When does Brillouin gain in a silicon waveguide beat the nonlinear loss?

My waveguide is a silicon rib with a reverse-biased p-i-n diode that sweeps out the free carriers. More pump power gives more Brillouin gain, but also more two-photon and free-carrier absorption. When is there net amplification, and how does it scale with loss, carrier lifetime and length?

Answer

Take a uniform guide in steady state, with pump power P and Brillouin gain GP per length. The Stokes wave is on resonance and too weak to deplete the pump or create carriers. Both waves travel along z with the same mode area A and linear power loss α. Other sidebands are left out.

Two-photon absorption acts on the total amplitude a = a_P + a_S through |a|²a, whose Stokes part is 2|a_P|²a_S to first order. If the pump is attenuated at the rate βP, the Stokes wave is therefore attenuated at 2βP.

Each electron–hole pair costs two photons of energy ħω. Let the pairs fill A uniformly, not follow the pump–Stokes beat, and have a power-independent lifetime τ set by the diode. Their density is N = βP²τ/(2ħωA). With an absorption cross-section σ per pair, they add a loss σN = γP², where γ = σβτ/(2ħωA).

With b = G − 2β, the pump and the local growth rate g of the Stokes power obey

dP/dz = −(α + βP + γP²)P,

g = bP − α − γP² = b²/(4γ) − α − γ(P − b/(2γ))².

For b ≤ 0, g is negative at every power. For b > 0 it peaks at P* = b/(2γ), so net gain is possible if and only if

G − 2β > 2√(αγ).

Dimensional analysis

The units are m⁻¹ for α, W⁻¹m⁻¹ for b and β, and W⁻²m⁻¹ for γ. Four coefficients in two dimensions give a length 1/α, a power P₀ = √(α/γ) and two pure numbers,

F = b/(2√(αγ)), B = β/(2√(αγ)).

With p = P/P₀, g/α = 2Fp − 1 − p². The peak, at p = F, is g_max = α(F² − 1). For F > 1 the gain is positive between

P± = P₀(F ± √(F² − 1)).

Small and large F

For 0 < F < 1, the best pump power cancels the fraction F² of the linear loss.

Just above threshold, F = 1 + δ, expansion gives g_max ≈ 2αδ and P±/P₀ ≈ 1 ± √(2δ) + δ. The window opens around P₀ with a width proportional to √δ.

For F ≫ 1 (small α, short τ or large G), √(F² − 1) ≈ F − 1/(2F) − 1/(8F³), so

P₋ ≈ (α/b)(1 + 1/(4F²)), P₊ ≈ (b/γ)(1 − 1/(4F²)).

To leading order, linear loss sets the lower edge and free carriers set the upper edge.

Crossovers

Since γ ∝ τ, F² = τ_c/τ, with the critical lifetime

τ_c = ħωAb²/(2ασβ).

Halving α thus raises F as much as halving τ. Since also γ ∝ β, F ∝ (1 − 2β/G)/√β, which diverges at small β and vanishes at β = G/2.

The threshold value of G is

G_c = 2β(1 + √(τ/τ_x)), τ_x = 2ħωAβ/(ασ).

For τ ≫ τ_x, G_c ≈ 2√(αγ), with relative correction √(τ_x/τ). For τ ≪ τ_x, G_c approaches the floor 2β, which sweep-out cannot lower.

Length

Take F > 1. A guide of length L multiplies the Stokes power by exp Γ, with Γ = ∫g dz. A pump launched at P* initially falls as P ≈ P*(1 − kz), with k = α + βP* + γP*². The completed square then gives, for short guides,

Γ ≈ g_max L − αF²k²L³/3.

The two terms become equal in size at L = √(3(1 − 1/F²))/k. In long guides the pump dies out and g tends to −α.

Because P falls monotonically, Γ is largest when the pump enters at P₊ and leaves at P₋. Substituting p = exp u and u₀ = arcosh F gives

Γ_max = 2∫ (F − cosh u)/(B + cosh u) du,

L_opt = (1/α)∫ cosh u/(B + cosh u) du,

both from 0 to u₀.

Near threshold the first integrand is (δ − u²/2)/(1 + B) and u₀ ≈ √(2δ), so

Γ_max ≈ 4√2 δ^(3/2)/(3(1 + B)).

As τ → 0, F and B diverge at fixed r = F/B = b/β. Write the integrand as (F + B)/(B + cosh u) − 1. Replacing cosh u by (exp u)/2 and u₀ by ln 2F gives

Γ_max ≈ r ln(4τ_c/τ) − 2(1 + r) ln(1 + r).

The peak local gain grows as 1/τ, but the total gain Γ_max grows logarithmically.

Numbers

At 1550 nm the photon energy is 0.800 eV, between half the silicon gap and the full gap of 1.12 eV (compiled value, Wing 2021). Assume a model rib with A = 0.1 µm², α = 5 m⁻¹, β = 50 W⁻¹m⁻¹, G = 300 W⁻¹m⁻¹ and σ = 1.5 × 10⁻¹⁷ cm². Then τ_c = 684 ps and τ_x = 171 ps.

With an assumed unbiased lifetime of 2 ns, F = 0.585, and no pump power gives net gain.

With an assumed swept lifetime of 200 ps, F = 1.85 and B = 0.462. The model amplifies between 27.2 and 315 mW; the large-F expansions give 26.8 and 317 mW. The peak is g_max = 12.1 m⁻¹ at P* = 171 mW. The best total gain is 3.8 dB, over 17.8 cm.

Which pump powers give net gain at a given carrier lifetime? For the model rib, with α = 5 m⁻¹, β = 50 W⁻¹m⁻¹, G = 300 W⁻¹m⁻¹ and A and σ held fixed, the plot shows the window between P₋ and P₊ in which g is positive, with its peak at P*. At short τ the lower edge levels off at α/b = 25 mW and the upper edge follows b/γ ∝ 1/τ, while at the right end of the plot the two edges meet and the window closes, at τ_c = 684 ps.

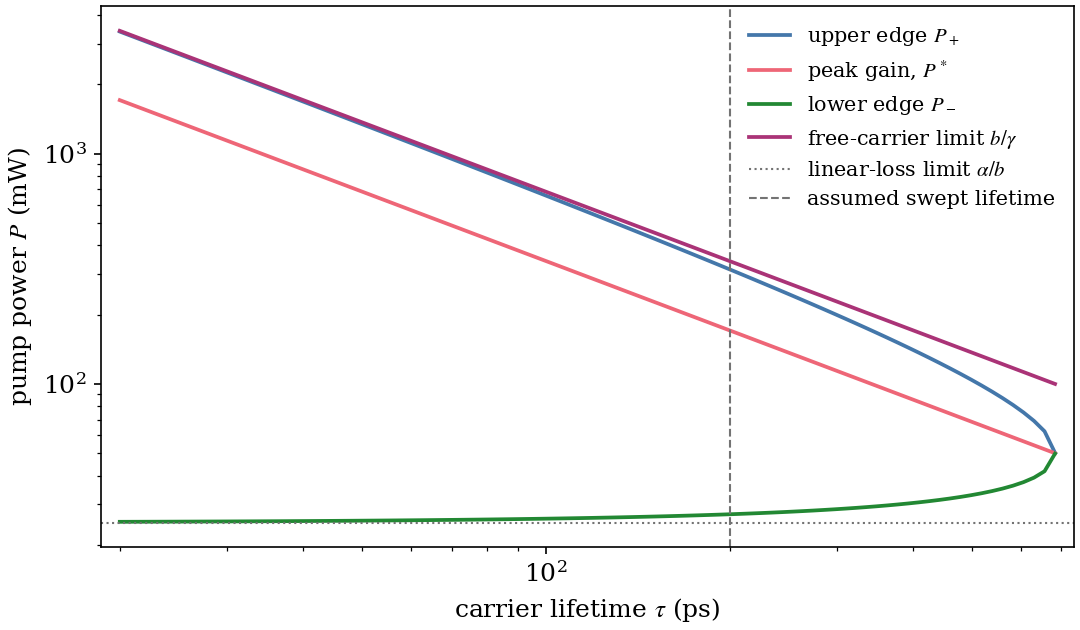

At P* the pair density is N = αF²/σ = 1.1 × 10¹⁶ cm⁻³. Pulled fully apart into two sheets of assumed height d = 0.25 µm, these pairs would produce a parallel-plate field qNA/(ε₀εd) = 7.0 V/µm. Here q is the elementary charge and ε = 11.7 (compiled value, Ioffe Institute). This field grows as P² at fixed τ, and as 1/τ at P*. The results above rest on the premise that this space charge leaves τ unchanged.